Appendix. Distortivity and spot width from the thermal bulge of a pupil-near mirror

Model

The mirror is a homogeneous, isotropic, linearly elastic half-space, with depth z ≥ 0 and constant expansion coefficient α, conductivity κ, Poisson ratio ν and Young's modulus E. Its surface is traction-free, all absorbed heat is conducted into the depth, and the state is steady. The surface height h counts outward.

An absorbed flux q cos kx, with k > 0, raises the temperature by T = [q/(κk)] e^(−kz) cos kx, which satisfies ∇²T = 0 and, at z = 0, −κ ∂T/∂z = q cos kx. The displacement

(u_x, u_y, u_z) = A e^(−kz) (sin kx, 0, −cos kx)

has no shear strain and gives ε_xx = ε_zz = kA e^(−kz) cos kx. If these strains equal (1 + ν)αT, Hooke's law leaves σ_yy = −EαT as the single nonzero stress. It is independent of y, so equilibrium and the free-surface condition both hold. Hence h = A cos kx, with

A = χq/k², χ = (1 + ν)α/κ, (1)

where χ is the distortivity. By isotropy and superposition, a flux Q(x, y) produces a height obeying ∇²h = −χQ.

Dipole illumination is modelled by two spots centred at (±d, 0), each with Q = [P/(2πs²)] exp(−r²/(2s²)), where r is the distance from its centre. For one spot, radial integration gives r dh/dr = −2B[1 − exp(−r²/(2s²))], with B = χP/(4π), and then

h(r) − h(0) = −B Ein(r²/(2s²)), Ein(v) = ∫₀^v (1 − e^(−t)) dt/t. (2)

Data

The readings are made up for this exercise. The spots lie at d = 40 mm, taken as error-free, and each absorbs P = 1.00 W with a standard error of 2 %. Two separate differential measurements give

D₁ = h(d, 0) − h(0, 0) = 1.52 nm,
D₂ = h(0, 0) − h(0, d) = 2.03 nm,

each with standard error η = 0.02 nm. The three errors are independent. The unknowns are s and χ.

Inversion

With v = d²/(2s²), adding (2) for both spots gives

D₁ = Bf(v), f = 2 Ein(v) − Ein(4v),
D₂ = Bg(v), g = 2 Ein(2v) − 2 Ein(v). (3)

The ratio ρ = D₁/D₂ = 0.749 eliminates B, leaving f − ρg = 0. With w = e^(−v),

v d(f − ρg)/dv = (1 − w)[1 − (1 + 2ρ)w − w² − w³].

For ρ > 0 the bracket rises monotonically with v from a negative value to 1. Thus f − ρg first falls from zero and then grows without bound, so there is one positive root. It is v = 6.34, which gives s = d/√(2v), B = D₂/g = 1.46 nm and χ = 4πB/P.

The ratio D₁/D₂ = f/g, which depends on neither χ nor P, is plotted against the spot width s at fixed d = 40 mm. It falls as the spots widen and turns negative beyond s ≈ 20 mm, where the overlapping bulges lift the midpoint above the spot centres. The curve meets the measured value ρ = 0.749 only once, at s = 11.24 mm.

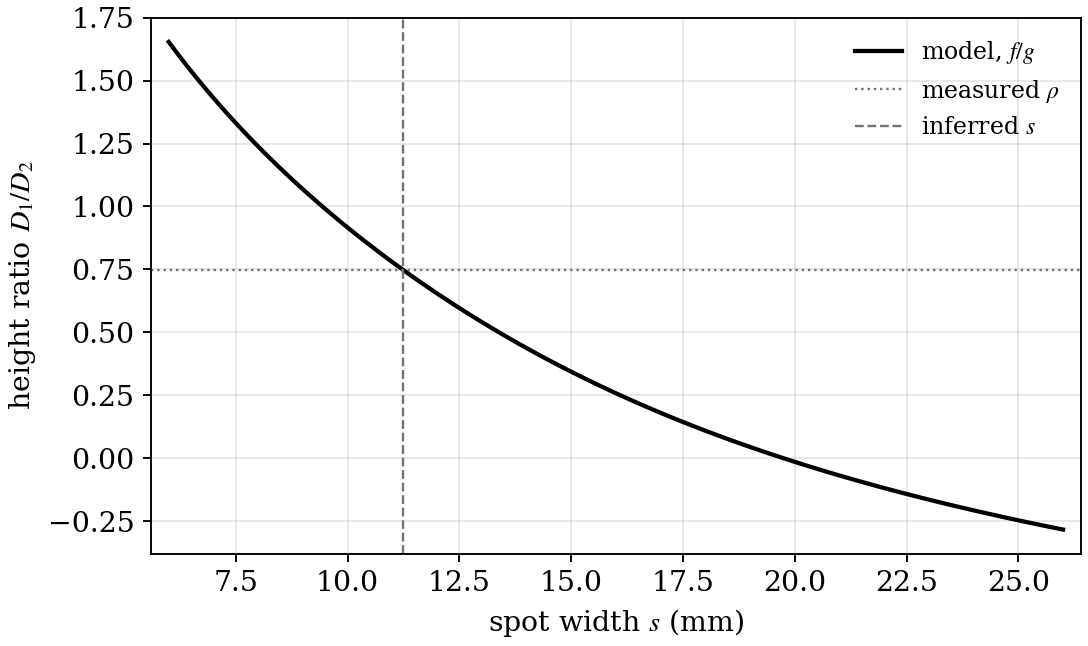

Error propagation

Define a = v f′/f = 0.960 and b = v g′/g = 0.0026. To first order, the relative errors e₁ = ΔD₁/D₁ and e₂ = ΔD₂/D₂ follow from (3) as

e₁ = ΔB/B + a Δv/v, e₂ = ΔB/B + b Δv/v.

Solving, with Δs/s = −Δv/(2v), gives

Δs/s = (e₂ − e₁)/[2(a − b)],
Δχ/χ = (a e₂ − b e₁)/(a − b) − ΔP/P. (4)

The independent terms add in quadrature, with standard deviations η/D₁ for e₁ and η/D₂ for e₂:

s = 11.24 ± 0.10 mm,
χ = 18.4 ± 0.4 nm/W.

The power error does not enter s, but it is the largest contribution to the error of χ. Since b is less than a hundredth of a, χ is insensitive to D₁.

The heights depend on α, κ and ν through χ alone and cannot separate them. For assumed values κ = 1.5 W/(m K) and ν = 0.2, taken as error-free, the model mirror has α = 2.30 × 10⁻⁸ K⁻¹, with a relative standard error of 2.2 %.